Dear colleague,

Take a square lattice with lattice constant 1, periodic boundaries and even side $L$, threaded by half a flux quantum per plaquette. This letter derives how random hopping of one class shapes its zero modes and its lowest levels, and why both freeze at strong disorder. The class reproduces a Dirac fermion in a random vector potential.

\section*{1. Premises}

The clean Hamiltonian has real hopping $t$ along $x$ and $(-1)^x t$ along $y$. With $T_x,T_y$ the unit translations,
\begin{equation}
h=t\left[T_x+T_x^{-1}+(-1)^x\left(T_y+T_y^{-1}\right)\right].
\end{equation}
Let $\eta_r=(-1)^{x+y}$, with $\eta=+1$ on sublattice A and $-1$ on B. Each bond joins an A site $a$ to a B site $b$. The random hopping is the clean one times $e^{u_b-u_a}$, with $u$ a real random field, so that
\begin{equation}
H=VhV,\qquad V=\mathrm{diag}\left(e^{-\eta_r u_r}\right).
\label{H}
\end{equation}
The field $u$ is Gaussian with zero spatial mean and
\begin{equation}
\langle u_r u_{r'}\rangle=\frac{\Delta_A}{L^2}\sum_{k\neq0}\frac{e^{ik\cdot(r-r')}}{4-2\cos k_x-2\cos k_y}.
\label{cov}
\end{equation}
So the logarithms of the hoppings are differences of one potential $u$, and are correlated from bond to bond. All results below are for this class.

\section*{2. Why this is a random vector potential}

The clean zero-energy states have $k_x=\pm\pi/2$, $k_y=\pm\pi/2$. Let Pauli matrices $X_i$ act on the sign of $k_x$ and $Y_i$ on the sign of $k_y$. The factor $(-1)^x$ flips the first sign and is $X_1$; likewise $\eta=X_1Y_1$. With $p$ the small deviation from these wavevectors, $2\cos k_x\to-2X_3p_x$ and $2\cos k_y\to-2Y_3p_y$.

For weak $u$ that varies slowly on the lattice scale, the $x$ bond starting at $r$ changes by $t\eta_r\partial_xu$, and the $y$ bond by $(-1)^xt\eta_r\partial_yu$. Since $\eta$ changes sign from site to site, each change enters as a difference of the two neighbours:
\begin{align}
t\,\partial_xu\;\eta\,(T_x-T_x^{-1})&\to t\,\partial_xu\;X_1Y_1(2iX_3)=2t\,\partial_xu\;X_2Y_1,\\
t\,\partial_yu\;(-1)^x\eta\,(T_y-T_y^{-1})&\to t\,\partial_yu\;Y_1(2iY_3)=2t\,\partial_yu\;Y_2 .
\end{align}
Define $\Gamma=X_3Y_2$, which commutes with $X_3$ and with $X_1Y_3$. Because $X_3\Gamma=Y_2$ and $X_1Y_3\Gamma=-X_2Y_1$, the sum is
\begin{equation}
H\simeq-2t\left[X_3(p_x-A_x\Gamma)+X_1Y_3(p_y-A_y\Gamma)\right],\qquad A=(\partial_yu,\,-\partial_xu).
\end{equation}
The two values $\Gamma=\pm1$ are two Dirac fermions with opposite charge in the same vector potential.

Now let a Dirac fermion see a white-noise potential, $\langle A_i(r)A_j(r')\rangle=\Delta_A\delta_{ij}\delta(r-r')$, with its uniform part set to zero. Write $A_i=\epsilon_{ij}\partial_ju+\partial_i\chi$ with $\epsilon_{xy}=1$. The factor $e^{i\chi\Gamma}$ on the wavefunction removes $\chi$. The transverse part has $k^2\langle|u_k|^2\rangle=\Delta_A$, which is the small-$k$ form of (\ref{cov}). Hence $\Delta_A$ is the variance of the vector potential. The steps that follow use the lattice form (\ref{H}) and need no gradient expansion.

\section*{3. Logarithmic correlations}

Put $g=\Delta_A/2\pi$. At small $k$ the denominator in (\ref{cov}) is $k^2$, so
\begin{equation}
\langle u_r^2\rangle=\Delta_A\int_{1/L}^{1}\frac{k\,dk}{2\pi k^2}+O(1)=g\ln L+O(1),
\end{equation}
\begin{equation}
\langle(u_r-u_{r'})^2\rangle=2g\ln|r-r'|+O(1),
\label{D}
\end{equation}
where $|r-r'|$ is the shortest distance on the torus. In the second line the factor $2-2\cos k\cdot(r-r')$ cuts the integral off at $k\sim1/|r-r'|$.

The scatter of a single bond follows from a sum rule. The mean of $\sum(u_r-u_{r'})^2$ over the $2L^2$ bonds is $\Delta_A$ for each of the $L^2-1$ nonzero wavevectors. All bonds are equivalent by symmetry, so for $L\to\infty$ the standard deviation $s$ of the logarithm of a hopping magnitude obeys
\begin{equation}
s^2=\Delta_A/2 .
\label{s}
\end{equation}

\section*{4. The zero mode}

Let $L$ be a multiple of 4. The function $\psi^0=\cos(\pi x/2)\cos(\pi y/2)$ lives on sites with $x$ and $y$ both even, where it is $\pm1$. At a B site its two neighbours on that set carry opposite values and equal clean hopping, so $h\psi^0=0$. Since $V=e^{-u}$ on A, the function $V^{-1}\psi^0=e^{u}\psi^0$ satisfies $H(V^{-1}\psi^0)=Vh\psi^0=0$. The normalised zero mode therefore has
\begin{equation}
|\psi_r|^2=\frac{e^{2u_r}}{Z(1)},\qquad Z(q)=\sum_{x,y\ \mathrm{even}}e^{2qu_r}.
\end{equation}
Define $\tau_q$ by the typical scaling $\sum_r|\psi_r|^{2q}\sim L^{-\tau_q}$, the sum running over the support of $\psi$. ``Typical'' means with probability tending to 1 as $L\to\infty$, up to factors $L^{o(1)}$. If $Z(q)\sim L^{\zeta(q)}$ typically, then
\begin{equation}
\tau_q=q\,\zeta(1)-\zeta(q).
\label{tau}
\end{equation}

\section*{5. Typical size of $Z(q)$}

\textbf{Upper bound.} For $0<\theta\le1$ and positive terms, $(\sum_i c_i)^\theta\le\sum_i c_i^\theta$. The Gaussian average $\langle e^{2\theta qu}\rangle=e^{2\theta^2q^2\langle u^2\rangle}$ gives
\begin{equation}
\langle Z(q)^\theta\rangle\le C\,L^{2+2g\theta^2q^2}.
\end{equation}
By Markov's inequality, $Z(q)^\theta$ exceeds this bound by a factor $L^\delta$ with probability at most $L^{-\delta}$, for any $\delta>0$. Hence
\begin{equation}
\zeta(q)\le\min_{0<\theta\le1}\left(\frac2\theta+2g\theta q^2\right).
\label{min}
\end{equation}
The bracket is stationary at $\theta=1/(|q|\sqrt g)$. If $|q|\sqrt g>1$ this point is allowed and the minimum is $4\sqrt g\,|q|$. Otherwise the bracket decreases up to $\theta=1$, and the minimum is $2+2gq^2$.

\textbf{Lower bound.} Daviaud's theorem on high points of the two-dimensional Gaussian free field, with zero boundary values in a box of side proportional to $L$, states that typically $L^{2-\gamma^2/2g+o(1)}$ interior sites have $u\ge\gamma\ln L$, for $0<\gamma<2\sqrt g$. It carries over to the present field in three steps.

\begin{itemize}
\item A constant shift of $u$ changes neither $H$ nor $|\psi|^2$. The shift that pins $u$ to zero at one site outside the box is of order $\sqrt{\ln L}$.
\item By the Markov property, the pinned field in the box is a zero-boundary field plus a harmonic function. Well inside the box that function is of order $\sqrt{\ln L}$.
\item Neighbouring values of $u$ differ by at most order $\sqrt{\ln L}$ over the whole lattice, by a union bound on Gaussian variables of variance below $\Delta_A/2$. The count thus has the same exponent on each of the four sets of sites with fixed parities of $x$ and $y$.
\end{itemize}

All these changes are $o(\ln L)$ and leave exponents intact. Keeping the high points alone (low points for $q<0$, by the symmetry $u\to-u$),
\begin{equation}
\zeta(q)\ge\sup_{0<\gamma<2\sqrt g}\left(2|q|\gamma+2-\frac{\gamma^2}{2g}\right).
\end{equation}
The stationary point $\gamma=2|q|g$ lies in range if $|q|\sqrt g<1$, and gives $2+2gq^2$. For larger $|q|$ the supremum is approached at $\gamma\to2\sqrt g$ and equals $4\sqrt g\,|q|$. The bounds meet:
\begin{equation}
\zeta(q)=\begin{cases}2+2gq^2,&|q|\le1/\sqrt g,\\[2pt]4\sqrt g\,|q|,&|q|\ge1/\sqrt g.\end{cases}
\label{zeta}
\end{equation}
In the second case the sum is carried, at the level of exponents, by sites with $|u|$ near its maximum $2\sqrt g\ln L$. This is freezing.

\section*{6. Multifractal exponents}

For $\Delta_A<2\pi$, that is $g<1$, the norm has $\zeta(1)=2+2g$. Equation (\ref{tau}) then gives
\begin{equation}
\tau_q=(q-1)\left(2-\frac{q\Delta_A}{\pi}\right),\qquad |q|\le q_c=\sqrt{\frac{2\pi}{\Delta_A}} .
\label{tauweak}
\end{equation}
For $q>q_c$ it gives $\tau_q=2q(1-\sqrt g)^2$. For $\Delta_A>2\pi$ the norm itself is frozen, $\zeta(1)=4\sqrt g$, and
\begin{equation}
\tau_q=-2\left(1-\sqrt g\,q\right)^2\ \ (|q|\le q_c),\qquad \tau_q=0\ \ (q\ge q_c).
\end{equation}

\section*{7. The lowest level and $z$}

Now let $L=2$ modulo 4. No allowed wavevector has $\cos k_x=0$, so $h$ and $H$ are invertible. The spectrum is $\pm E_n$ with $E_n>0$; define $z$ by $E_1\sim tL^{-z}$ for the smallest level.

First the clean inverse. The two parts of $h$ anticommute, so
\begin{equation}
h^2=t^2\left(4+T_x^2+T_x^{-2}+T_y^2+T_y^{-2}\right).
\end{equation}
Up to alternating signs, this is $t^2$ times minus the lattice Laplacian on a lattice of spacing 2. The Green function of that operator is $-(1/2\pi)\ln R$ plus a constant at large $R$, with $R$ in units of the spacing. Then $h^{-1}=h\,(h^2)^{-1}$ takes a first difference of it. For a separation $(x,y)$ with $x$ odd and $y$ even,
\begin{equation}
|h^{-1}_{ab}|=\frac{1}{\pi t}\,\frac{|x|}{x^2+y^2}
\label{G}
\end{equation}
to leading order at large distance. For $x$ even and $y$ odd, $|y|$ replaces $|x|$ in the numerator. The periodic boundaries add terms of order $1/(tL)$. So $|h^{-1}_{ab}|\le C/(t\,r_{ab})$, with $r_{ab}$ the distance on the torus.

From (\ref{H}), $H^{-1}=V^{-1}h^{-1}V^{-1}$, whose block from B to A is
\begin{equation}
K_{ab}=e^{u_a}\,h^{-1}_{ab}\,e^{-u_b}.
\end{equation}
Its largest singular value is $1/E_1$.

\textbf{Bound from below on $1/E_1$.} Choose two square patches, $P$ and $Q$, of side $wL/4$, a distance $wL$ apart along $x$, with $w$ fixed and small enough that (\ref{G}) dominates the boundary terms. Take $a\in P$ with both coordinates even, and $b\in Q$ with $x$ odd and $y$ even. Then $|h^{-1}_{ab}|\ge c/(tL)$, and up to one overall sign its sign is a product $\kappa_a\kappa'_b$. Let $Z_P=\sum_a e^{2u_a}$ and $Z_Q=\sum_b e^{-2u_b}$. The unit vectors $f_a=\kappa_ae^{u_a}/\sqrt{Z_P}$ and $f'_b=\kappa'_be^{-u_b}/\sqrt{Z_Q}$ give
\begin{equation}
\frac1{E_1}\ge\Big|\sum_{a,b}f_aK_{ab}f'_b\Big|\ge\frac{c}{tL}\sqrt{Z_PZ_Q}\sim\frac1t\,L^{\zeta(1)-1}.
\end{equation}

\textbf{Bound from above.} The largest singular value squared is at most $\sum_{ab}|K_{ab}|^2$. With the same $\theta$ as before, and (\ref{D}),
\begin{equation}
\left\langle\Big(t^2\sum_{ab}|K_{ab}|^2\Big)^{\theta}\right\rangle\le C'L^2\int_1^L dr\,r^{\,1-2\theta+4g\theta^2}\le C''L^{4-2\theta+4g\theta^2}.
\end{equation}
The integral is governed by its upper limit, because $2-2\theta+4g\theta^2>0$ for $0<\theta\le1$. Markov's inequality and division of the exponent by $2\theta$ give
\begin{equation}
z\le\min_{0<\theta\le1}\left(\frac2\theta+2g\theta-1\right)=\zeta(1)-1 ,
\end{equation}
by the minimisation in (\ref{min}) at $q=1$. Both bounds agree, so $z=\zeta(1)-1$:
\begin{equation}
z=\begin{cases}1+\dfrac{\Delta_A}{\pi},&\Delta_A\le2\pi,\\[8pt]4\sqrt{\dfrac{\Delta_A}{2\pi}}-1,&\Delta_A\ge2\pi.\end{cases}
\label{z}
\end{equation}
Both branches give $z=3$ and slope $1/\pi$ at $\Delta_A=2\pi$.

$z$ from (\ref{z}) is plotted against $\Delta_A$, together with the unfrozen formula $1+\Delta_A/\pi$ continued to strong disorder. The two curves coincide up to the freezing point $\Delta_A=2\pi$ and separate smoothly beyond it, where $z$ keeps growing but falls increasingly below the straight line.

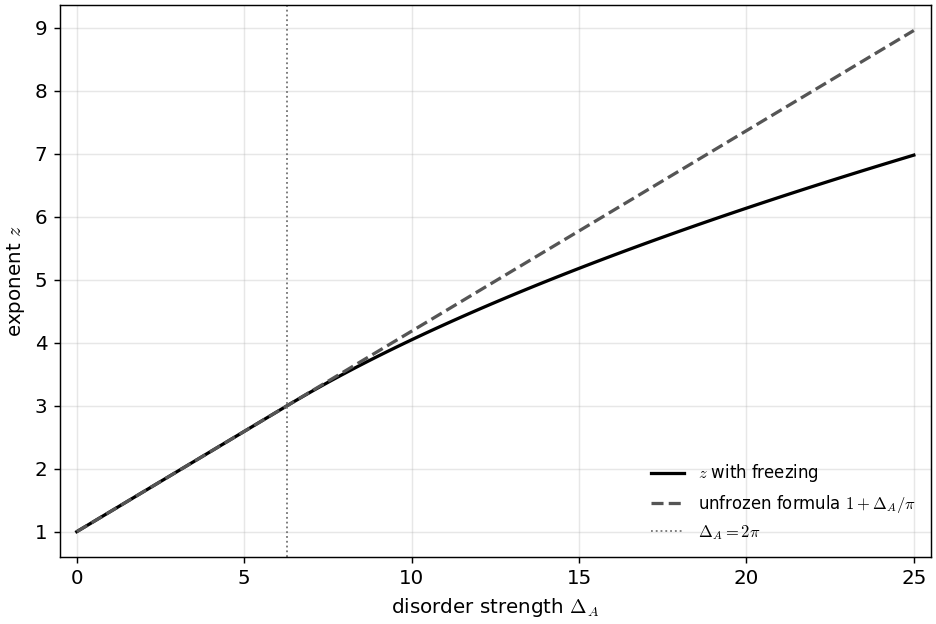

\section*{8. Density of states}

One further premise is needed: the number of levels with $0<E_n<E$ depends on $E$ and $L$ through $EL^z$ alone, and is proportional to $L^2$ for large $L$. The power of $EL^z$ proportional to $L^2$ is $(EL^z)^{2/z}=L^2E^{2/z}$. Differentiation with respect to $E$ gives, per site,
\begin{equation}
\rho(E)\propto|E|^{2/z-1}.
\end{equation}
The exponent changes sign at $z=2$, that is at $\Delta_A=\pi$. Below this disorder $\rho$ vanishes at zero energy; above it, $\rho$ diverges.

\section*{9. A numerical illustration}

Consider a model $\pi$-flux lattice whose hopping logarithms have an assumed standard deviation $s=0.8$. Equation (\ref{s}) gives $\Delta_A=2s^2=1.28$, below $2\pi$. Then:

\begin{itemize}
\item (\ref{tauweak}) holds up to $q_c=2.22$, so $q=2$ is in range and $\tau_2=1.19$, against 2 for the clean lattice;
\item $z=1.41$;
\item $\rho(E)\propto|E|^{p}$ with $p=0.421$.
\end{itemize}

Raise the scatter to an assumed $s=2.2$. Now $\Delta_A=9.68$ lies beyond the freezing point, which in terms of bond scatter is $s=\sqrt\pi=1.77$. The frozen branch of (\ref{z}) gives $z=3.96$, where the unfrozen formula would give $4.08$. The density of states then diverges with $p=-0.496$, and $\tau_2=0$: the weight of the zero mode no longer spreads as a power of $L$.